HOT-ELECTRON FRACTION THAT TAKES OVER IONISATION

1. Premises and notation

I quote temperatures and the ionisation threshold in volts, so T stands for an energy eT, with e the positive elementary charge. The plasma contains two Maxwellian electron populations, a cold one with density n_c and temperature T_c and a hot one with density n_h and temperature T_h > T_c. The total density and the hot fraction are

n = n_c + n_h,  b = n_h/n.

I also define

δ = 1/T_c − 1/T_h,

which is positive.

For the magnetron I use a one-dimensional model: a slab of plasma along a straight, uniform magnetic field, symmetric about its centre x = 0 and ending at a wall on each side. Motion along such a field feels no magnetic force. The premises are:

(a) The gas density n_g is uniform, and ions are made by single electron impact on ground-state atoms. They carry one positive charge.

(b) The rate coefficients are K_c = K₀ exp(−E_iz/T_c) and K_h = K₀ exp(−E_iz/T_h), with the same prefactor K₀.

(c) T_c and T_h are uniform, and each population obeys its own Boltzmann relation in the potential.

(d) Ions are born at rest, form a cold fluid and do not collide with the gas. Transport across the field is left out.

(e) The plasma is steady and quasi-neutral up to the sheath edge, so the ion density is also n.

I need two answers. At which b do the hot electrons make more than half of the ions? And which temperature sets the ion speed at the sheath edge?

2. The ionisation threshold

The number of ions made per unit volume and time is

S = n_g (K_c n_c + K_h n_h) = n_g n [(1 − b) K_c + b K_h].

The first term belongs to the cold electrons and the second to the hot ones. The hot term is larger when

b K_h > (1 − b) K_c.

For 0 ≤ b < 1 I may divide by the positive quantity (1 − b) K_h:

b/(1 − b) > K_c/K_h.

The common prefactor cancels, which leaves

K_c/K_h = exp[−E_iz (1/T_c − 1/T_h)] = exp(−E_iz δ) ≡ r.

The function b/(1 − b) increases with b, so there is one crossing. Solving b = r(1 − b) gives

b* = r/(1 + r),  and hot electrons dominate for b > b*.

Since r/b* = 1 + r, replacing b* by r overstates the threshold by the relative amount r. For r ≪ 1 this gives the short form

b > exp[−E_iz (1/T_c − 1/T_h)], approximately.

The same algebra works for the whole volume. Let N_c and N_h be the electron numbers integrated over the slab. The rate coefficients and the gas density are uniform, so the two integrated ionisation rates are n_g K_c N_c and n_g K_h N_h. The threshold b* therefore applies to the global fraction N_h/(N_c + N_h) as well as to the local fraction b.

3. What the equal prefactors do

If the prefactors differ by q = K₀,h/K₀,c, the ratio K_c/K_h becomes r/q, and the threshold becomes

b_q = r/(q + r).

To see a definite q, I take the model cross-section σ(ε) = σ₀ (1 − E_iz/ε) for ε > E_iz, and zero below, with ε the electron energy in volts. Averaging σ times speed over a Maxwellian with mean speed v̄ gives

K = v̄ ∫ σ(ε) (ε/T²) exp(−ε/T) dε
  = (σ₀ v̄/T²) ∫ (ε − E_iz) exp(−ε/T) dε,

where the last integral runs from E_iz to infinity. The substitution y = ε − E_iz turns it into exp(−E_iz/T) ∫ y exp(−y/T) dy = T² exp(−E_iz/T), so

K = σ₀ v̄ exp(−E_iz/T).

This is an Arrhenius form whose prefactor grows as v̄ ∝ √T. It has q = √(T_h/T_c) > 1 and lowers the threshold. From here on I return to premise (b), q = 1.

4. The Bohm speed

Let Φ ≥ 0 be the drop of the potential below its value at the centre. Premise (c) gives

n_c = n_c0 exp(−Φ/T_c),  n_h = n_h0 exp(−Φ/T_h),

where the subscript 0 marks the centre. Differentiating the sum,

dn/dΦ = −(n_c/T_c + n_h/T_h) = −n/T_B,

with

1/T_B = (1 − b)/T_c + b/T_h.

So far T_B is a name for the slope of the density. The ion equations show that it also sets a speed. With a prime for d/dx, on the side x > 0 where ions of mass M move outwards with speed u, continuity and momentum balance read

(n u)′ = S,
M (n u²)′ = e n Φ′.

No separate term for new ions appears in the second line, because they are born with zero momentum. I expand the left side as M u (n u)′ + M n u u′ = M u S + M n u u′. On the right I use Φ′ = −T_B n′/n. The pair becomes

n u′ + u n′ = S,
M n u u′ + e T_B n′ = −M u S.

These are two linear equations for u′ and n′. Their solution is

u′ = (S/n) (e T_B + M u²)/(e T_B − M u²),
n′ = −2 M u S/(e T_B − M u²).

At the centre u = 0 by symmetry. Going outwards, u rises and n falls as long as M u² < e T_B. Both gradients diverge when M u² reaches e T_B, since S and the numerators stay positive. The quasi-neutral solution ends there, and I take this point as the sheath edge, marked s:

u_B = √(e T_B/M),  1/T_B = (1 − b_s)/T_c + b_s/T_h.

The inverse temperatures are averaged, with the density fractions at the sheath edge as weights.

5. From the central fraction to the edge fraction

Dividing the two Boltzmann relations gives

b/(1 − b) = [b₀/(1 − b₀)] exp(Φ δ).

The potential drop grows outwards, so the hot fraction grows too. The edge fraction b_s then follows from the edge drop Φ_s, which I get from momentum balance. Define

P = n_c T_c + n_h T_h.

Its derivative is dP/dΦ = −n_c − n_h = −n, so the momentum equation reads M (n u²)′ = −e P′. Integrated from the centre, where u = 0,

M n u² = e (P₀ − P).

At the edge M u² = e T_B, which gives the condition

G(Φ_s) = 0,  with G(Φ) = P₀ − P − n T_B.

I must check that this has one solution. At the centre G = −n₀ T_B < 0, and for Φ → ∞ both P and n T_B vanish, so G → P₀ > 0. At least one zero exists. For the slope I use dP/dΦ = −n and dn/dΦ = −n/T_B:

dG/dΦ = n + n − n dT_B/dΦ = n (2 − dT_B/dΦ).

The Boltzmann ratio above gives db/dΦ = δ b (1 − b), and 1/T_B = 1/T_c − b δ, hence

dT_B/dΦ = T_B² δ² b (1 − b).

To bound this, write ρ = b/(1 − b). Then

T_B² b (1 − b) = ρ/(1/T_c + ρ/T_h)²,

which is largest at ρ = T_h/T_c, where it equals T_c T_h/4. With δ = (T_h − T_c)/(T_c T_h),

dT_B/dΦ ≤ (T_h − T_c)²/(4 T_c T_h).

The right side is below 2 when T_h/T_c < 5 + 2√6. Under that condition G increases steadily and the sheath edge is unique.

A limiting case shows the size of the drop. Without hot electrons, G = 0 reads T_c = 2 T_c exp(−Φ_s/T_c), so Φ_s = T_c ln 2. For a small hot fraction at fixed temperatures, continuity of the unique root then gives

b_s/b₀ → exp(δ T_c ln 2) = 2^(1 − T_c/T_h).

The edge fraction stays proportional to the central one, with a factor between 1 and 2.

6. Why the two effects separate

Relative to a plasma of the same density with cold electrons alone, the ionisation rate at the centre changes by

K/K_c = (1 − b₀) + b₀/r = 1 + b₀ (1/r − 1).

At b₀ = b* the two terms are equal, and the factor is 2(1 − b*) = 2/(1 + r). The Bohm speed changes by

u_B/√(e T_c/M) = [1 − b_s (1 − T_c/T_h)]^(−1/2).

The ionisation factor contains b₀ divided by r, whereas the Bohm factor contains b_s multiplied by a number below 1. Now let E_iz δ grow at fixed temperatures that meet the uniqueness condition. Then r, b* and b_s at threshold all tend to zero. The ionisation factor tends to 2 and the Bohm factor to 1. In this limit the hot electrons take over half of the source while the cold electrons still set the exit speed.

7. The hot share of the whole slab

When b₀ = b*, the ratio of hot to cold ionisation is 1 at the centre and exp(Φ δ) elsewhere. The local hot share is therefore

η(Φ) = exp(Φ δ)/[1 + exp(Φ δ)],

which exceeds one half everywhere except at the centre. For the slab average I use the ion flux J = n u. Continuity gives S dx = dJ, so each flux increment counts the ions made in dx, and the hot share of the half-slab is

H = (1/J_s) ∫ η (dJ/dΦ) dΦ,  from Φ = 0 to Φ_s,

with J = √[(e/M) n (P₀ − P)] from the momentum integral. By symmetry H also holds for the full slab. Since K_h N_h/(K_c N_c) = H/(1 − H), the global fraction obeys

N_h/N_c = r H/(1 − H).

It lies above the threshold ratio r because H > 1/2. A central fraction equal to b* is thus already sufficient for hot electrons to dominate the volume-integrated ionisation.

8. Numerical illustration: argon magnetron plasma

I set T_c = 2 V and T_h = 8 V, and use an ion mass of 39.95 amu. For the ionisation threshold I assume the round model value E_iz = 16 V. The results below are those of this model.

The exponent is E_iz δ = 6, so

r = 0.00248,  b* = 0.00247.

A hot fraction of 0.247 percent is enough to match the cold electrons' ionisation. With the √T prefactor of section 3 the threshold would be 0.124 percent.

The temperature ratio is 4, below 5 + 2√6, so the sheath edge is unique. I put the central fraction at b₀ = b* and solve G = 0:

Φ_s = 1.39 V,
b_s = 0.00416,
T_B = 2.006 V,
u_B = 2201 m/s.

With cold electrons alone the speed would be 2198 m/s. The hot population multiplies the central ionisation rate by 1.995 and raises the Bohm speed by 0.16 percent.

Over the whole slab the hot electrons make 52.3 percent of the ions, at a global hot fraction of 0.271 percent. In this model they have taken over ionisation, while T_B remains within one percent of T_c.

The local hot fraction b is varied in the plot, at fixed T_c = 2 V, T_h = 8 V and E_iz = 16 V; the curves show the hot share of the local ionisation and the rise of T_B from T_c, as a fraction of T_h − T_c. The ionisation share passes one half at b* = 0.00247, where T_B has hardly left T_c. T_B is halfway to T_h only at b = 0.8.

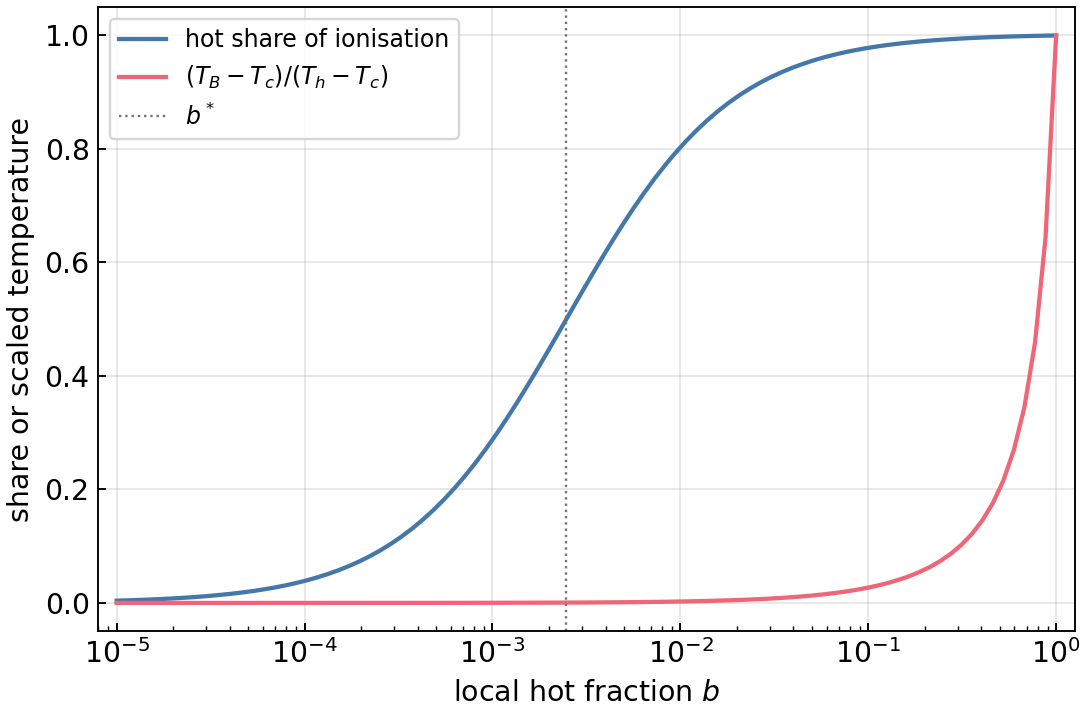

